Two speed laws describe the same stream of sputtered atoms. One counts atoms that cross a plane per unit time, the other counts atoms present in a volume at one instant. The problems below derive both and apply them to laser-induced fluorescence (LIF) of Ti atoms.

**Premises and conventions**

- A planar target emits atoms of mass $M$ and surface binding energy $U$. The Thompson law without an upper energy cutoff holds: the number of atoms emitted per unit area, time, energy $E$ and solid angle is proportional to $E\cos\theta/(E+U)^3$, with $\theta$ measured from the surface normal.
- Emission is steady, and the atoms fly in straight lines without collisions.
- The speed scale is $v_b=\sqrt{2U/M}$, so that $U=\tfrac12 Mv_b^2$.
- $f_E(E)$ and $f_J(v)$ are the flux-weighted distributions in energy and in speed. $f_n(v)$ is the density-weighted distribution in speed. Each has unit area over $0$ to $\infty$.

## Problem 1: From energy to speed

Normalise the Thompson energy law for a fixed direction and convert it to a distribution in speed.

**Solution.** In a fixed direction $\cos\theta$ is a constant factor, which normalisation removes. With

$$\int_0^\infty \frac{E\,dE}{(E+U)^3}=\frac{1}{2U}$$

the energy distribution is

$$f_E(E)=\frac{2U\,E}{(E+U)^3}.$$

The same atoms are counted in $dE$ and in the matching $dv$, so $f_J(v)\,dv=f_E(E)\,dE$. From $E=\tfrac12Mv^2$ follows $dE=Mv\,dv$. Substitution gives

$$f_J(v)=Mv\;\frac{2\left(\tfrac12Mv_b^2\right)\left(\tfrac12Mv^2\right)}{\left(\tfrac12M\right)^3(v^2+v_b^2)^3}
=\frac{4v_b^2\,v^3}{(v^2+v_b^2)^3}.$$

Two of the three powers of $v$ in the numerator come from $E$, and the third comes from $dE/dv$.

## Problem 2: From flux to density

A narrow beam of these atoms, with directions close to the surface normal, passes through a probe volume of cross-section $A$ and length $\ell$ along the beam. The total flux is $J$ atoms per unit area and time. Find the density-weighted speed distribution.

**Solution.** Atoms with speeds between $v$ and $v+dv$ enter the volume at the rate $A\,J f_J(v)\,dv$. Each stays for the time $\ell/v$. In steady state the number present is the entry rate times the stay:

$$dN=A\,J f_J(v)\,dv\;\frac{\ell}{v}.$$

Division by the volume $A\ell$ gives the density per unit speed,

$$n(v)=\frac{J f_J(v)}{v}=\frac{4Jv_b^2\,v^2}{(v^2+v_b^2)^3}.$$

The total density $n$ follows from the integral

$$\int_0^\infty\frac{v^2\,dv}{(v^2+v_b^2)^3}=\frac{\pi}{16v_b^3},
\qquad\text{so}\qquad n=\frac{\pi J}{4v_b}.$$

The normalised density law is therefore

$$f_n(v)=\frac{n(v)}{n}=\frac{16v_b^3}{\pi}\,\frac{v^2}{(v^2+v_b^2)^3}.$$

The ratio of the two laws is

$$\frac{f_n(v)}{f_J(v)}=\frac{4v_b}{\pi v}.$$

Atoms slower than $4v_b/\pi$ thus have more weight in the density than in the flux, and faster atoms have less.

## Problem 3: The two peaks

Find the most probable speed in each law. Then explain why the energy law $f_E$ peaks at $U/2$, although an atom of speed $v_b$ has the energy $U$.

**Solution.** Both laws are positive for $v>0$, so the sign of the slope is the sign of the logarithmic derivative. For the flux law,

$$\frac{d\ln f_J}{dv}=\frac3v-\frac{6v}{v^2+v_b^2}
=\frac{3(v_b^2-v^2)}{v(v^2+v_b^2)}.$$

This is positive below $v_b$ and negative above it. The flux law has a single maximum, at

$$v_J^{\ast}=v_b.$$

For the density law,

$$\frac{d\ln f_n}{dv}=\frac2v-\frac{6v}{v^2+v_b^2}
=\frac{2(v_b^2-2v^2)}{v(v^2+v_b^2)}.$$

The sign changes from positive to negative at

$$v_n^{\ast}=\frac{v_b}{\sqrt2}.$$

The kinetic energies at the two peaks are $U$ and $U/2$.

The speed distribution, multiplied by $v_b$ to make it dimensionless, is plotted against $v/v_b$ for both laws; in these units the curves are the same for every $U$ and $M$. The density law has the higher peak, at the lower speed $v_b/\sqrt2$, while the flux law peaks at $v_b$. The curves cross at $v=4v_b/\pi$, and above this speed the flux law is the larger.

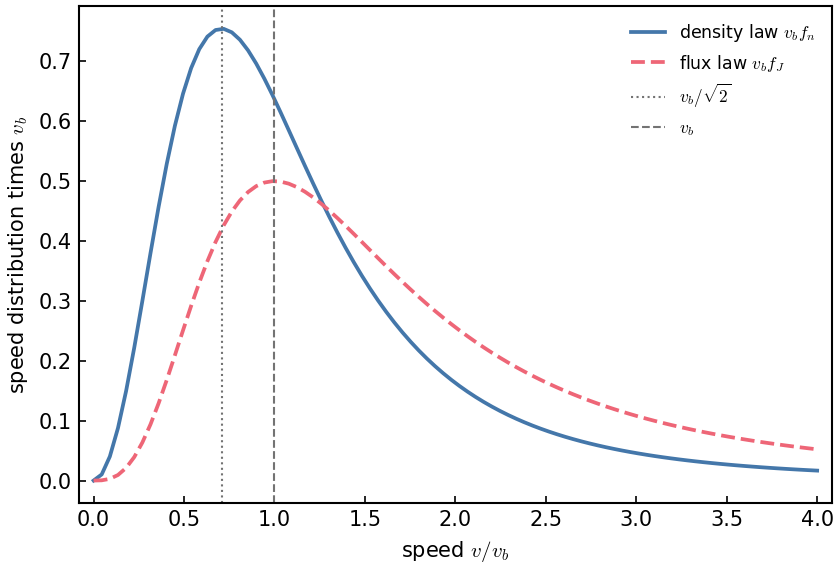

For the energy law,

$$\frac{d\ln f_E}{dE}=\frac1E-\frac3{E+U}=\frac{U-2E}{E(E+U)},$$

so its maximum lies at $E=U/2$. A distribution is a count per interval, and equal intervals of energy are not equal intervals of speed. The factor $dE/dv=Mv$ moves the maximum when the variable changes.

The energy $U/2$ belongs to the speed $v_b/\sqrt2$, which is also the peak of the density law. The reason is algebraic: $f_E=f_J/(Mv)$ and $f_n\propto f_J/v$, so $f_E$, evaluated at $E=\tfrac12Mv^2$, has the same dependence on $v$ as $f_n$. The division by $v$ comes from the change of variable in the first case and from the time of stay in the second.

## Problem 4: Medians, means and the total flux

Find the median and mean speed of each law. Which speed converts a measured density into a flux?

**Solution.** The fraction of the flux carried by atoms slower than $v$ is

$$C_J(v)=\int_0^v f_J\,dv'=\frac{v^4}{(v^2+v_b^2)^2},$$

as differentiation confirms. At $v=v_b$ it equals $1/4$. Setting $C_J=1/2$ gives $v^2/(v^2+v_b^2)=1/\sqrt2$, hence the median $v_b\sqrt{1+\sqrt2}$.

For the density, substitute $v=v_b\tan\varphi$. The integrand becomes $(16/\pi)\sin^2\varphi\cos^2\varphi$, and

$$C_n(v)=\frac2\pi\left(\varphi-\frac{\sin4\varphi}{4}\right),\qquad \varphi=\arctan\frac{v}{v_b}.$$

At $v=v_b$ the angle is $\pi/4$ and $C_n=1/2$. The speed $v_b$ is therefore the peak of the flux law and the median of the density law.

The means are

$$\langle v\rangle_J=\int_0^\infty v f_J\,dv=\frac{3\pi}{4}v_b,
\qquad
\langle v\rangle_n=\int_0^\infty v f_n\,dv=\frac{4}{\pi}v_b.$$

Since $J=\int v\,n(v)\,dv$, the flux of the narrow beam is

$$J=n\langle v\rangle_n=\frac{4}{\pi}\,n\,v_b.$$

The density-weighted mean is the speed that converts density into flux. Using the density peak $v_b/\sqrt2$ in its place would give a flux too small by the factor $4\sqrt2/\pi=$ 1.80.

## Problem 5: Why the beam must be narrow

A laser along the surface normal senses the velocity component $v_z=v\cos\theta$. Suppose that atoms arrive from an unbounded, uniformly emitting plane, with no aperture. Find the density-weighted distribution of $v_z$.

**Solution.** Through a plane parallel to the target, the flux per unit speed and solid angle is $J f_J(v)\cos\theta/\pi$. The factor $1/\pi$ normalises $\cos\theta$ over the outward hemisphere. Atoms in direction $\theta$ cross this plane with the normal velocity $v\cos\theta$, so their density is

$$n(v,\Omega)=\frac{J f_J(v)\cos\theta/\pi}{v\cos\theta}=\frac{J f_J(v)}{\pi v}.$$

The cosines cancel. The density is the same in all outward directions, and its speed law is again $f_n(v)$, with its peak at $v_b/\sqrt2$.

For directions spread evenly over a hemisphere, $\cos\theta$ is uniformly distributed between 0 and 1. At a given speed $v$, the component $v_z$ is then uniform between 0 and $v$, with probability density $1/v$. Summing over all speeds that can supply $v_z$ gives

$$g(v_z)=\int_{v_z}^{\infty}\frac{f_n(v)}{v}\,dv=\frac{4v_b^3}{\pi\,(v_z^2+v_b^2)^2}.$$

This function falls steadily from its maximum at $v_z=0$. A Doppler spectrum taken along the normal without an aperture therefore has no maximum at $v_b/\sqrt2$, although the speeds themselves do. An aperture that passes directions close to the normal makes $v_z$ equal to $v$ in the limit of a narrow cone, and the spectrum then shows $f_n(v)$.

## Problem 6: Predicted LIF spectrum of Ti atoms

A narrow beam of sputtered Ti atoms travels along the normal toward a continuous laser. Take $M=$ 47.867 amu, an assumed surface binding energy $U=$ 5 eV and an assumed transition wavelength $\lambda=$ 400 nm. Predict the spectrum and its peak.

The following premises hold for the detection:

- The laser is weak enough to leave the population of the probed level unchanged.
- The fraction of atoms in that level does not depend on speed.
- The laser line and the absorption line of an atom at rest are narrow compared with the Doppler spectrum.
- The Doppler shift is taken to first order in $v/c$.

**Solution.** An atom moving toward the laser sees a raised frequency. It is resonant when the laser is tuned below the rest frequency $\nu_0$ by

$$s=\nu_0-\nu_L=\frac{v}{\lambda}.$$

Each resonant atom in the probe volume fluoresces at the same mean rate, whatever its speed. The signal at shift $s$ is thus proportional to the number of atoms present with speed $v=\lambda s$, which is the density law. Because $dv=\lambda\,ds$ has a constant factor, the change from speed to shift does not move the peak:

$$S(s)\propto\frac{s^2}{(s^2+s_b^2)^3},\qquad s_b=\frac{v_b}{\lambda},\qquad s^{\ast}=\frac{s_b}{\sqrt2}.$$

For the model parameters, $v_b=\sqrt{2U/M}=$ 4.49 km/s. The characteristic speeds and their shifts are:

| Quantity | Formula | Speed (km/s) | Shift (GHz) |
|---|---|---|---|
| Density peak | $v_b/\sqrt2$ | 3.17 | 7.94 |
| Flux peak | $v_b$ | 4.49 | 11.2 |
| Density mean | $4v_b/\pi$ | 5.72 | 14.3 |
| Flux mean | $3\pi v_b/4$ | 10.6 | 26.4 |

The LIF signal peaks at the shift in the first row. Multiplying the signal at each point by $s$ restores the factor $v$ and gives the flux spectrum, which peaks at the shift in the second row.

## Problem 7: Reading a spectrum

With the same arrangement and the same assumed wavelength, suppose that the LIF signal peaks at a shift of 8 GHz. At half that shift the signal is 0.59 of its peak value. A separate calibration gives a total Ti density of 10⁹ cm$^{-3}$ in the beam. Decide which speed law fits the raw signal, then find $U$ and the Ti flux.

**Solution.** *Choice of law.* Let $q$ be the shift divided by the peak shift. Inserting $v=q\,v_b/\sqrt2$ in the density law and $v=q\,v_b$ in the flux law gives the signals relative to their peaks:

$$r_n(q)=q^2\left(\frac{3}{2+q^2}\right)^3,\qquad
r_J(q)=q^3\left(\frac{2}{1+q^2}\right)^3.$$

Neither expression contains $U$, $M$ or $\lambda$. At $q=1/2$ the density law gives 0.593 and the flux law gives 0.512. The reading lies closer to the density law, in agreement with the detection premises.

*Binding energy.* The peak speed is $v^{\ast}=\lambda s^{\ast}=$ 3.20 km/s. For the density law $v_b=\sqrt2\,v^{\ast}$, so

$$U=\tfrac12Mv_b^2=M(\lambda s^{\ast})^2.$$

This gives $U=$ 5.08 eV. Treating the same peak as a flux peak would set $v_b=v^{\ast}$ and give $\tfrac12M(\lambda s^{\ast})^2=$ 2.54 eV, half the value that follows from the density law.

*Flux.* The reading gives $v_b=$ 4.53 km/s. Problem 4 then yields

$$J=\frac4\pi\,n\,v_b=\frac{4\sqrt2}{\pi}\,n\,\lambda s^{\ast},$$

which is 5.76 × 10¹⁴ cm$^{-2}$ s$^{-1}$ through a plane perpendicular to the beam. Both $U$ and $J$ are results of the model, since they rest on the assumed wavelength and the Thompson law.